# Polaron in a dimerised chain: two levels and one coordinate

## 1. Premises and statement

The Takayama–Lin-Liu–Maki (TLM) model couples the π electrons of one chain to a real gap parameter $\Delta(x)$, proportional to the bond alternation. A one-electron state $\psi=(u,w)$ has one amplitude on each sublattice. With $v$ the Fermi velocity of the undimerised chain, the Hamiltonian and the total energy are

$$
h=\begin{pmatrix}0&-\hbar v\,\partial_x+\Delta\\ \hbar v\,\partial_x+\Delta&0\end{pmatrix},\qquad
E[\Delta]=\sum_{\rm occ}\varepsilon+\frac{1}{\pi\lambda\hbar v}\int\Delta^2\,dx . \tag{1}
$$

The sum runs over the occupied eigenvalues of $h$. The last term is the elastic energy and defines the dimensionless coupling $\lambda$.

- Adiabatic lattice: $\Delta(x)$ is classical and static.
- Degenerate chain: $E[-\Delta]=E[\Delta]$, so the uniform ground states $\Delta=\pm\Delta_0$ have equal energy. The gap is $E_g=2\Delta_0$.
- The electrons do not interact with each other, the temperature is zero, and each level holds two spins.
- Energies are measured from midgap, and electrons are added or removed at zero energy. The formation energy is the excess over the neutral uniform chain.

**General statement.** One added electron or hole forms a polaron with gap levels $\pm\Delta_0/\sqrt2$ and formation energy $2\sqrt2\,\Delta_0/\pi$. This lies below the energy $\Delta_0$ of a bare carrier at the band edge.

**Units.** Measure energy in $\Delta_0$ and length in $\xi=\hbar v/\Delta_0$. With $y=x/\xi$ and $d=\Delta/\Delta_0$, the eigenproblem is

$$
Au=\varepsilon w,\qquad A^\dagger w=\varepsilon u,\qquad A=\partial_y+d,\quad A^\dagger=-\partial_y+d . \tag{2}
$$

**Cutoff.** The chain is a ring of length $\ell$. For $d=1$ the levels are $\pm\Omega_q$, with $\Omega_q=\sqrt{1+q^2}$ and $q=2\pi m/\ell$ for integer $m$. Keep $|q|\le\Lambda$, and keep the same number of levels when the chain is deformed. Take $\ell\to\infty$ first, then $\Lambda\to\infty$ at fixed $\Delta_0$.

For constant $d$ the neutral chain has energy per length $-\frac2\pi\int_0^\Lambda\sqrt{q^2+d^2}\,dq+d^2/(\pi\lambda)$. Stationarity at $d=1$ gives the gap equation

$$
\frac1\lambda=\int_0^\Lambda\frac{dq}{\Omega_q}=\operatorname{arsinh}\Lambda . \tag{3}
$$

## 2. One lattice coordinate

The small model restricts the lattice to one angle $\theta$, with $0<\theta<\pi/2$. Define

$$
\kappa=\sin\theta,\qquad \omega=\cos\theta,\qquad \tanh 2\kappa y_0=\kappa ,
$$

$$
t_\pm=\tanh\kappa(y\pm y_0),\qquad s_\pm=\operatorname{sech}\kappa(y\pm y_0).
$$

The allowed profiles are

$$
d(y)=1-\kappa(t_+-t_-)=1-\frac{\kappa^2}{\omega}s_+s_-=1-\frac{2\kappa^2}{1+\omega\cosh 2\kappa y}. \tag{4}
$$

The three forms agree because $\cosh 2\kappa y_0=1/\omega$. Each profile is a dip in the bond alternation, with $d(0)=2\omega-1$.

- For $\theta\to0$ the dip vanishes and the chain is uniform.
- For $\theta\to\pi/2$, $y_0\to\infty$. The dip splits into two kinks, $-\tanh(y+y_0)$ and $\tanh(y-y_0)$, with the other ground state $d=-1$ between them.

The subtraction formula for $\tanh$ gives $t_+-t_-=\kappa(1-t_+t_-)$. Hence

$$
d^2=1-\kappa^2(s_+^2+s_-^2),\qquad d'=-\kappa^2(s_+^2-s_-^2). \tag{5}
$$

## 3. Two gap levels

By (2), $A^\dagger Au=\varepsilon^2u$, where $A^\dagger A=-\partial_y^2+d^2-d'$. Insert (5):

$$
\left(-\partial_y^2-2\kappa^2s_-^2\right)u=(\varepsilon^2-1)\,u .
$$

This is the reflectionless Pöschl–Teller well. It has a single bound state, $u\propto s_-$, with $\varepsilon^2-1=-\kappa^2$. Since $As_-=(1-\kappa t_+)s_-=\omega s_+$, the normalised gap states are

$$
\psi_\pm=\frac{\sqrt\kappa}{2}\,(s_-,\ \pm s_+),\qquad \varepsilon_\pm=\pm\cos\theta . \tag{6}
$$

The valence states, with $\varepsilon=-\Omega_q$, follow from the scattering solutions of the same well and from $w=Au/\varepsilon$:

$$
u_q=(q+i\kappa t_-)\,e^{iqy},\qquad w_q=-\frac{1+iq}{\Omega_q}\,(q+i\kappa t_+)\,e^{iqy}. \tag{7}
$$

Across the dip both components gain the factor $(q+i\kappa)/(q-i\kappa)=e^{i\delta}$. For $q>0$ the phase shift is

$$
\delta(q)=2\arctan\frac{\kappa}{q},\qquad \delta(0^+)=\pi,\qquad \delta'(q)=-\frac{2\kappa}{q^2+\kappa^2}.
$$

Periodicity requires $q\ell+\delta(q)=2\pi m$. Solutions with $q>0$ start at $m=1$, and those with $q<0$ are their complex conjugates. The level $m=0$ has therefore left the valence band and become the lower gap level.

## 4. Energy as a function of the coordinate

Let $n_+$ and $n_-$ be the occupations of the upper and lower gap levels. The valence band is full and the conduction band empty. The formation energy $f(\theta)$, in units of $\Delta_0$, has three parts.

**Gap levels.** They contribute $(n_+-n_-)\omega$. Removing the two electrons of the former level $m=0$, at energy $-1$, adds $2$.

**Lattice.** Each $s_\pm^2$ integrates to $2/\kappa$, so (5) gives

$$
\frac{1}{\pi\lambda}\int(d^2-1)\,dy=-\frac{4\kappa}{\pi\lambda}.
$$

**Remaining valence levels.** Each $|q|$ falls by $\delta/\ell$, which raises the level by $|q|\delta/(\ell\Omega_q)$. Sum over two spins and both signs of $q$, then integrate by parts:

$$
S=\frac2\pi\int_0^\Lambda\frac{q\,\delta}{\Omega_q}\,dq
=\frac2\pi\Big[\Omega_q\,\delta\Big]_0^\Lambda+\frac{4\kappa}{\pi}\int_0^\Lambda\frac{\Omega_q\,dq}{q^2+\kappa^2}.
$$

The bracket tends to $2\kappa-\pi$. In the last integral write $\Omega_q^2=(q^2+\kappa^2)+\omega^2$ and use (3). Up to terms that vanish as $\Lambda\to\infty$,

$$
S=\frac{4\kappa}{\pi}-2+\frac{4\kappa}{\pi\lambda}+\frac{4\kappa\omega^2}{\pi}J .
$$

The substitution $z=q/\Omega_q$ evaluates $J$:

$$
J=\int_0^\infty\frac{dq}{(q^2+\kappa^2)\,\Omega_q}=\int_0^1\frac{dz}{\kappa^2+\omega^2z^2}=\frac{\pi/2-\theta}{\kappa\omega}. \tag{8}
$$

In the sum of the three parts the terms in $1/\lambda$ cancel:

$$
\boxed{f(\theta)=N\cos\theta+U(\theta),\qquad U(\theta)=\frac4\pi\left(\sin\theta-\theta\cos\theta\right)} \tag{9}
$$

Here $N=n_++(2-n_-)$ counts electrons in the upper level plus holes in the lower one.

Equation (9) is the small model: two levels $\pm\cos\theta$ and one coordinate in a potential $U$. Each electron or hole costs $\cos\theta$. The deformation energy $U$ is the cost of the profile in the neutral chain with $N=0$, valence electrons included.

## 5. Solution for one carrier

An added electron has $(n_+,n_-)=(1,2)$, and an added hole has $(0,1)$. Both give $N=1$ and one unpaired spin. Differentiate (9):

$$
f'(\theta)=\left(\frac{4\theta}{\pi}-N\right)\sin\theta . \tag{10}
$$

For $N=1$ the slope is negative below $\theta=\pi/4$ and positive above it. The bare carrier, $f(0)=1$, therefore relaxes without a barrier to the minimum at $\theta=\pi/4$. There the terms in $\cos\theta$ cancel and $f=(4/\pi)\sin(\pi/4)$. With units restored,

$$
\boxed{\varepsilon_\pm=\pm\frac{\Delta_0}{\sqrt2},\qquad E_p=\frac{2\sqrt2}{\pi}\,\Delta_0} \tag{11}
$$

The ratio $E_p/\Delta_0$ equals 0.900, and is below 1 because $8<\pi^2$.

The formation energy $f(\theta)$ for $N=1$, in units of $\Delta_0$, is plotted against $\theta$ together with its two parts, the carrier energy $\cos\theta$ and the deformation energy $U(\theta)$. At small $\theta$ the carrier energy falls faster than $U$ rises, so the total drops below the bare-carrier value to a shallow minimum of 0.900 at $\theta=\pi/4$. Beyond it the rise of $U$ dominates, and the total climbs to $4/\pi$, or 1.27, in the two-kink limit $\theta\to\pi/2$.

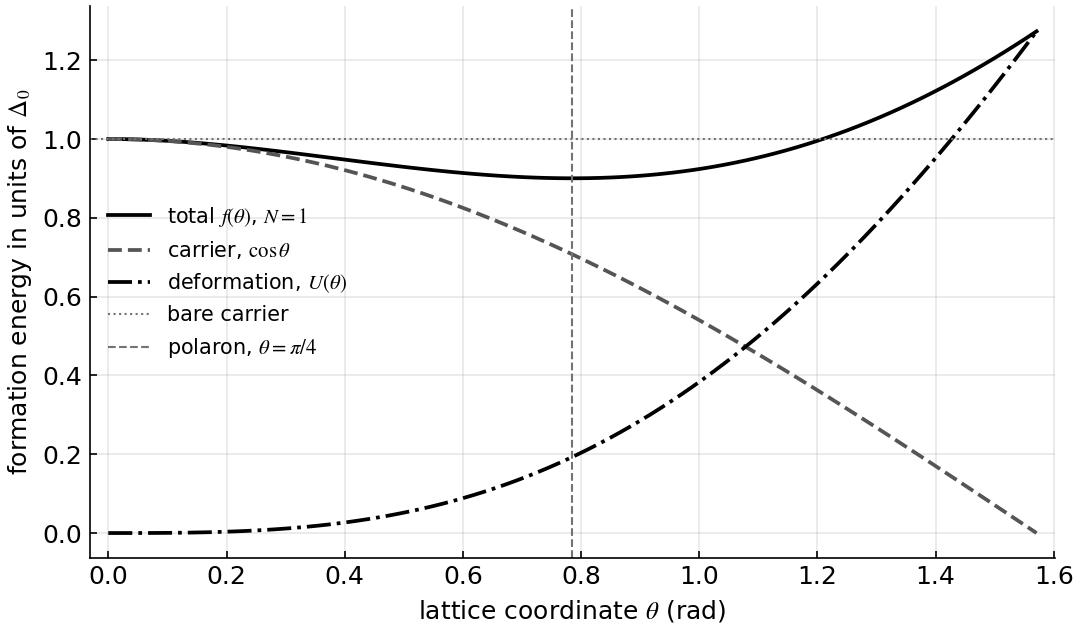

The binding energy $E_b=\Delta_0-E_p$ is a difference of two terms. In units of $\Delta_0$:

- The carrier gains $1-1/\sqrt2$, or 0.293, by moving from the band edge to the gap level.
- The deformation costs $U(\pi/4)=2\sqrt2/\pi-1/\sqrt2$, or 0.193.
- The net gain is $1-2\sqrt2/\pi$, or 0.0997.

The distance from the band edge to the level thus exceeds the binding energy by a factor of 2.94.

At the minimum the profile (4) becomes

$$
\frac{\Delta(x)}{\Delta_0}=1-\frac{\sqrt2}{\sqrt2+\cosh(\sqrt2\,x/\xi)} .
$$

Its central value is $\sqrt2-1>0$, so the bond alternation weakens without changing sign. The dip has half its depth where the hyperbolic cosine equals $2+\sqrt2$. Its full width at half depth is

$$
L_p=\sqrt2\,\xi\,\operatorname{arcosh}(2+\sqrt2), \tag{12}
$$

which is 2.69 times $\xi$.

## 6. Numbers and sensitivity to the gap

Take a model chain of the trans-polyacetylene kind, with an assumed gap of 1.8 eV and an assumed $\hbar v$ of 0.6 eV nm. All values in this section belong to this model chain. They start from $\Delta_0$ = 0.900 eV and $\xi$ = 0.667 nm.

Equation (9) with $N=1$ gives the energies along the coordinate:

| $\theta$ | Carrier, $\Delta_0\cos\theta$ (eV) | Deformation, $\Delta_0U$ (eV) | Total, $\Delta_0f$ (eV) |
|---|---|---|---|
| $0$ (bare carrier) | 0.900 | 0 | 0.900 |
| $\pi/8$ | 0.831 | 0.0228 | 0.854 |
| $\pi/4$ (polaron) | 0.636 | 0.174 | 0.810 |
| $3\pi/8$ | 0.344 | 0.542 | 0.886 |
| $\pi/2$ (two kinks) | 0 | 1.15 | 1.15 |

Now vary the gap at fixed $\hbar v$, using two further assumed gaps of 1.4 eV and 2.2 eV. Equations (11) and (12) give:

| Gap $E_g$ (eV) | 1.4 | 1.8 | 2.2 |
|---|---|---|---|
| Bare carrier, $\Delta_0$ (eV) | 0.700 | 0.900 | 1.10 |
| Upper level, $\varepsilon_+$ (eV) | 0.495 | 0.636 | 0.778 |
| Level to band edge, $\Delta_0-\varepsilon_+$ (meV) | 205 | 264 | 322 |
| Formation energy, $E_p$ (eV) | 0.630 | 0.810 | 0.990 |
| Binding energy, $E_b$ (meV) | 69.8 | 89.7 | 110 |
| Width, $L_p$ (nm) | 2.30 | 1.79 | 1.46 |

Equation (9) contains neither $\lambda$ nor $v$, so the angle $\pi/4$ does not depend on the gap. Every energy in the table is proportional to $E_g$, and the width is proportional to $\hbar v/E_g$. In particular,

$$
\frac{dE_p}{dE_g}=\frac{\sqrt2}{\pi},\qquad \frac{dE_b}{dE_g}=\frac12-\frac{\sqrt2}{\pi}.
$$

Raising the gap by 0.1 eV raises $\varepsilon_+$ by 35.4 meV, $E_p$ by 45.0 meV and $E_b$ by 4.98 meV.

## 7. Comparison with the general statement

The full TLM model lets $d(y)$ vary freely. A polaron of that model must be stationary under every local change of $d$. By the Hellmann–Feynman theorem applied to (1), with normalised states, the condition is

$$
G(y)\equiv\sum_{\rm occ}2\operatorname{Re}(u^*w)+\frac{2d}{\pi\lambda}=0\quad\text{for all }y. \tag{13}
$$

Evaluate $G$ on the profiles (4).

**Gap states.** By (6) and (4), an electron in $\psi_\pm$ contributes $\pm\frac\kappa2s_+s_-=\pm\frac{\omega}{2\kappa}(1-d)$.

**Valence states.** The states (7) have squared norm $2(q^2+\kappa^2)(\ell+\delta')$ and spacing $2\pi/(\ell+\delta')$ in $q$. The sum over normalised states therefore becomes an integral with weight $dq/[4\pi(q^2+\kappa^2)]$ per spin. From (7) and the identity for $t_+-t_-$,

$$
2\operatorname{Re}(u_q^*w_q)=-\frac{2}{\Omega_q}\left[(q^2+\kappa^2)\,d-\omega^2(1-d)\right].
$$

Summing over both spins and both signs of $q$ gives $-2d/(\pi\lambda)+(2/\pi)\,\omega^2J\,(1-d)$. The first term cancels the elastic term of (13). With (8), the remainder is

$$
G(y)=\frac{\omega}{2\kappa}\left(N-\frac{4\theta}{\pi}\right)\left[1-d(y)\right]. \tag{14}
$$

The gap states and the valence band leave forces of the same shape, $1-d(y)$. A single value of $\theta$ therefore balances them at every point, and it is the value $\theta=\pi N/4$ found from (10). The minimum of the small model solves the self-consistency equation of the full model.

**Charge.** With the same weight, the valence density per spin changes by

$$
-\frac{\kappa^2}{2}\,(s_+^2+s_-^2)\int_{-\infty}^{\infty}\frac{dq}{2\pi(q^2+\kappa^2)}=-\frac\kappa4\,(s_+^2+s_-^2)=-|\psi_\pm|^2 .
$$

The excess electron density is thus $(n_++n_--2)\,|\psi_\pm|^2$. For the occupations $(1,2)$ and $(0,1)$ it integrates to $+1$ and $-1$: the polaron is singly charged, and the charge sits at the dip.

**Other occupations.** For $N=0,1,2$ the lowest value of (9) lies at $\theta=\pi N/4$, with the end points understood as limits. The levels are $\pm\Delta_0\cos(\pi N/4)$ and the formation energy is $(4\Delta_0/\pi)\sin(\pi N/4)$.

| $N$ | State | Levels | Formation energy | Value for the 1.8 eV gap (eV) |
|---|---|---|---|---|
| 0 | uniform chain | band edges $\pm\Delta_0$ | 0 | 0 |
| 1 | polaron | $\pm\Delta_0/\sqrt2$ | $2\sqrt2\,\Delta_0/\pi$ | 0.810 |
| 2 | two separated kinks | both at midgap | $4\Delta_0/\pi$ | 1.15 |

One carrier has a lower energy as a polaron than with a pair of kinks. Two like carriers have a lower energy as a pair of kinks than as two distant polarons, by $4(\sqrt2-1)\Delta_0/\pi$, or 0.475 eV in the model chain.

Under the premises of Section 1, the two-level model thus gives the levels and the formation energy of the general statement. Its solution is the minimum within the family (4), is stationary under arbitrary changes of the profile, and lies below the bare carrier by $(1-2\sqrt2/\pi)\Delta_0$.